# Survival against autodetachment: chlorine-35 and chlorine-37 in C–Cl cleavage

## Problem

A slow electron released by EUV absorption attaches to a C–Cl bond of a model resist. The temporary anion either loses the electron again (autodetachment) or stretches until it separates into Cl⁻ and a radical. The radical is a rigid, free body of assumed mass $M$ = 100 amu, and the fragments move along the bond axis without rotating. Index 1 denotes ³⁵Cl, with $m_1$ = 34.969 amu, and index 2 denotes ³⁷Cl, with $m_2$ = 36.966 amu.

Let $x=R-R_0$ be the stretch of the bond from its equilibrium length $R_0$ in the neutral molecule. The anion curve crosses the neutral curve at $x=L$. For $x\le L$ the anion has the potential energy and autodetachment width

$$V(x)=V_0-Fx,\qquad \Gamma(x)=\Gamma_0\left(1-\frac{x}{L}\right).$$

Beyond $L$ the width is zero and $V$ falls to its dissociation limit. The assumed parameters are $F$ = 4 eV/Å, $L$ = 0.3 Å and $\Gamma_0$ = 0.3 eV, and all numerical results belong to this model.

**(a)** Derive the relation between the probabilities $s_1$ and $s_2$ of surviving to dissociation. Evaluate them for a start at rest at $x=0$.

**(b)** Keeping $V$ and $\Gamma$, replace the radical first by one carbon atom of 12 amu and then by an immovable partner.

**(c)** Return to the original radical and treat $\Gamma_0$ as unknown. A made-up reading gives 0.9 for the ratio of ³⁷Cl⁻ to ³⁵Cl⁻ yields, each counted per bond of its isotope. Find $s_1$ and $\Gamma_0$, taking the capture probabilities as equal.

**(d)** With the original parameters, let half of the anions of each isotope start at rest at $x=-a$ and half at $x=+a$, with an assumed $a$ = 0.05 Å. Does the relation hold for the mean survival?

## Solution

### (a) The isotope law

**Three premises.** The nuclei follow a classical trajectory on $V(x)$. The width is local: it is fixed by the instantaneous bond length, and it removes probability without exerting a force. Both $V$ and $\Gamma$ are electronic quantities at fixed nuclei, taken to be the same for the two isotopes.

**Why the rate is $\Gamma/\hbar$.** We take $\Gamma$ as the full width, so the complex energy of the anion is $V-i\Gamma/2$. In a time $dt$ the amplitude acquires the factor $\exp[-i(V-i\Gamma/2)\,dt/\hbar]$, whose squared modulus is $\exp(-\Gamma\,dt/\hbar)$. The probability $P$ that the electron is still attached therefore obeys

$$\frac{dP}{dt}=-\frac{\Gamma(x(t))}{\hbar}\,P,\qquad P(0)=1. \tag{1}$$

**Which mass enters.** The kinetic energy of the fragments splits into a constant centre-of-mass part and $\mu v^2/2$, where $v=dx/dt$. With $E$ the conserved energy of the relative motion,

$$\mu=\frac{mM}{m+M},\qquad v(x)=\sqrt{\frac{2[E-V(x)]}{\mu}}. \tag{2}$$

**From time to distance.** Let the bond stretch from $x_0<L$ with $E>V(x)$ at every later point. Then $x$ increases monotonically, and $dt=dx/v$ may be used in (1). Nothing is lost beyond $L$, so the survival probability is the value of $P$ at the crossing:

$$s=e^{-A},\qquad A=\int_{x_0}^{L}\frac{\Gamma(x)\,dx}{\hbar\,v(x)}. \tag{3}$$

**The mass leaves the integral.** Inserting (2) in (3) gives

$$A=\sqrt{\mu}\,J,\qquad J=\int_{x_0}^{L}\frac{\Gamma(x)\,dx}{\hbar\sqrt{2[E-V(x)]}}.$$

The integral $J$ has the unit $\mathrm{kg}^{-1/2}$ and contains no mass. Isotopes that share $V$, $\Gamma$, $x_0$ and $E$ share $J$. Hence $A_2=rA_1$, and

$$\boxed{\,s_2=s_1^{\,r},\qquad r=\sqrt{\mu_2/\mu_1}\,} \tag{4}$$

The linear forms of $V$ and $\Gamma$ were not used, so (4) holds for any shapes that meet these premises and give a finite $J$.

**Equal energy differs from equal speed.** If both isotopes started with the same nonzero speed, the heavier would have the larger $E$ and thus the smaller $J$, giving $s_2>s_1^{\,r}$. A start at rest from the same point sets $E=V(x_0)$ for both and satisfies the premise.

**The zero of the speed does no harm.** For a start at rest at $x=0$, the speed is $v=\sqrt{2Fx/\mu}$, and the singularity $x^{-1/2}$ of $1/v$ is integrable. The time to reach the crossing is

$$t_c=\int_0^L\frac{dx}{v}=\sqrt{\frac{2\mu L}{F}},$$

and the exponent is

$$A=\frac{\Gamma_0}{\hbar}\sqrt{\frac{\mu}{2F}}\left(2\sqrt L-\frac23\sqrt L\right)=\frac{2\,\Gamma_0t_c}{3\hbar}. \tag{5}$$

The width averaged over time is thus $2\Gamma_0/3$, whereas its average over distance is $\Gamma_0/2$: the fragments move slowest where the width is largest.

**Numbers.** Equation (2) gives $\mu_1$ = 25.909 amu and $\mu_2$ = 26.989 amu, so $r$ = 1.02063. For ³⁵Cl,

$t_c^2$ = 2 × (4.30 × 10⁻²⁶ kg) × (3.00 × 10⁻¹¹ m) / (6.41 × 10⁻⁹ N),

which gives $t_c$ = 20.07 fs. Then

$A_1$ = 2 × (0.3 eV) × (20.07 fs) / (3 × 0.6582 eV fs) = 6.098.

The survival probabilities are **$s_1$ = 0.00225** and, from (4), **$s_2$ = 0.00198**.

**The mass ratio acts on the exponent.** Dividing (4) by $s_1$ gives

$$\rho\equiv\frac{s_2}{s_1}=s_1^{\,r-1}=e^{-(r-1)A_1}. \tag{6}$$

The heavier isotope takes 2.06 % longer to reach the crossing, and its survival is lower by 11.8 %. At fixed $r$, the smaller the survival, the further $\rho$ lies below 1.

### (b) The partner's mass

**The partner enters twice.** From (2),

$$r^2=\frac{m_2(M+m_1)}{m_1(M+m_2)}=1+\frac{m_2-m_1}{m_1}\,\frac{M}{M+m_2}.$$

Both $r$ and $A_1\propto\sqrt{\mu_1}$ increase with $M$. By (6), $\rho$ decreases monotonically towards its value for an immovable partner, for which $\mu=m$.

| Partner | $\mu_1$ (amu) | $r$ | $s_1$ | $s_2$ | $\rho$ |
|---|---|---|---|---|---|
| Carbon atom | 8.934 | 1.0070 | 0.0278 | 0.0272 | 0.975 |
| Rigid radical | 25.91 | 1.0206 | 0.00225 | 0.00198 | 0.882 |
| Immovable | 34.97 | 1.0282 | 8.38 × 10⁻⁴ | 6.86 × 10⁻⁴ | 0.819 |

### (c) Reading the law backwards

**A yield contains the capture step.** The yield per bond is $Y_i=p_is_i$, where $p_i$ is the capture probability. With $p_1=p_2$ the yield ratio equals $\rho$, and (6) inverts to

$$s_1=\rho^{1/(r-1)}. \tag{7}$$

This step needs neither $V$ nor $\Gamma$. The reading gives **$s_1$ = 0.00606**, that is, $A_1$ = 5.11. For the linear model, (5) then gives **$\Gamma_0=3\hbar A_1/(2t_c)$ = 0.251 eV**.

**The inversion magnifies errors.** Differentiating (7) at fixed $r$ gives

$$\frac{ds_1}{s_1}=\frac{1}{r-1}\,\frac{d\rho}{\rho}.$$

To first order, a relative error in $\rho$ is multiplied by 48.5. The choice of partner also enters the exponent: the same reading, analysed with the carbon atom as partner, would give $s_1$ = 2.74 × 10⁻⁷.

Reading the law backwards amounts to finding where a curve of $\rho$ against $\Gamma_0$ meets the reading, as the figure shows for the three partners, using (5) and (6) with $F$ = 4 eV/Å, $L$ = 0.3 Å and a start at rest at $x=0$. The lighter the partner, the more slowly $\rho$ falls with the width. The same ratio of 0.9 therefore requires $\Gamma_0$ = 0.158 eV for an immovable partner, 0.251 eV for the radical and 1.27 eV for the carbon atom.

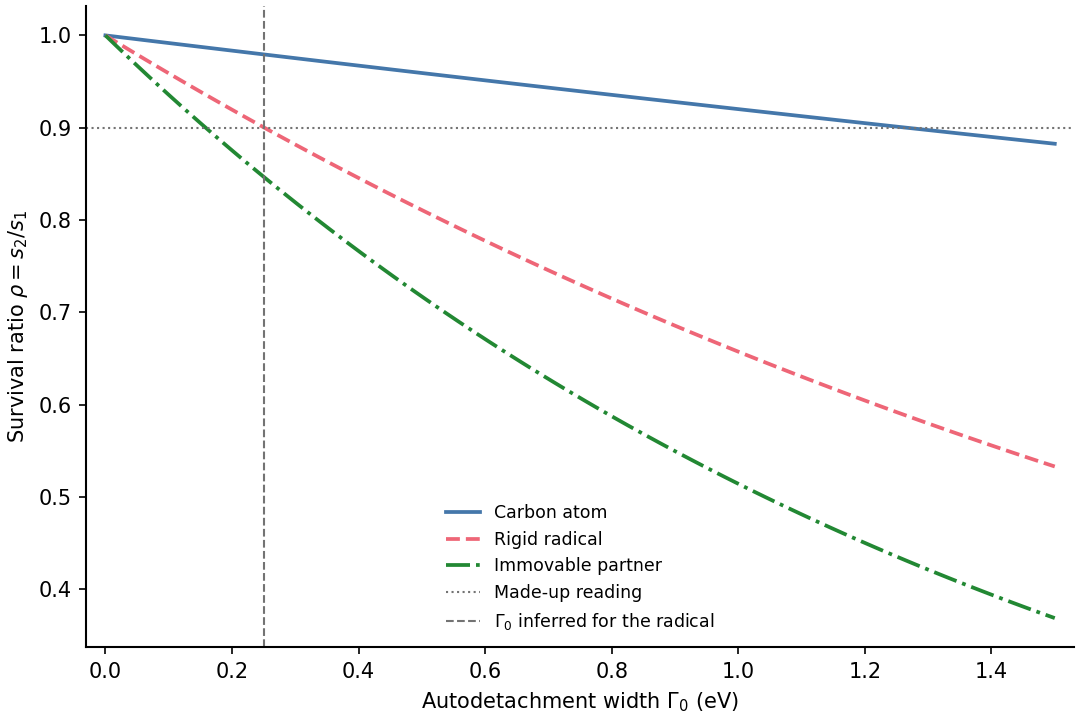

### (d) A spread of starting points

**Each starting point obeys the law.** For a start at rest at $x_0$, the path length in (5) becomes $L-x_0$ and the initial width becomes $\Gamma_0(1-x_0/L)$. Therefore

$$A(x_0)=A(0)\left(1-\frac{x_0}{L}\right)^{3/2}.$$

For ³⁵Cl the survival is 4.60 × 10⁻⁴ from $x_0=-a$ and 0.00967 from $x_0=+a$. Equation (4) holds at each of these points with the same $r$.

**The mean does not.** Let a bar denote an average over starting points, with the same weights for both isotopes. For $r>1$ the function $s^r$ is strictly convex, so Jensen's inequality gives

$$\bar s_2=\overline{s_1^{\,r}}\;\ge\;(\bar s_1)^r, \tag{8}$$

with equality when all starting points have the same survival. Here $\bar s_1$ = 0.005063 and $\bar s_2$ = 0.004588, whereas $(\bar s_1)^r$ = 0.004540. The true mean for ³⁷Cl exceeds the value from the power law by 1.1 %.

**The inversion becomes an upper bound.** Dividing (8) by $\bar s_1$ and raising both sides to the positive power $1/(r-1)$ gives

$$\left(\frac{\bar s_2}{\bar s_1}\right)^{1/(r-1)}\ge\bar s_1 .$$

The ratio of the means is 0.9062. Inserted in (7), it gives an apparent survival of 0.00845, which is 1.67 times the true mean survival of the ³⁵Cl anions.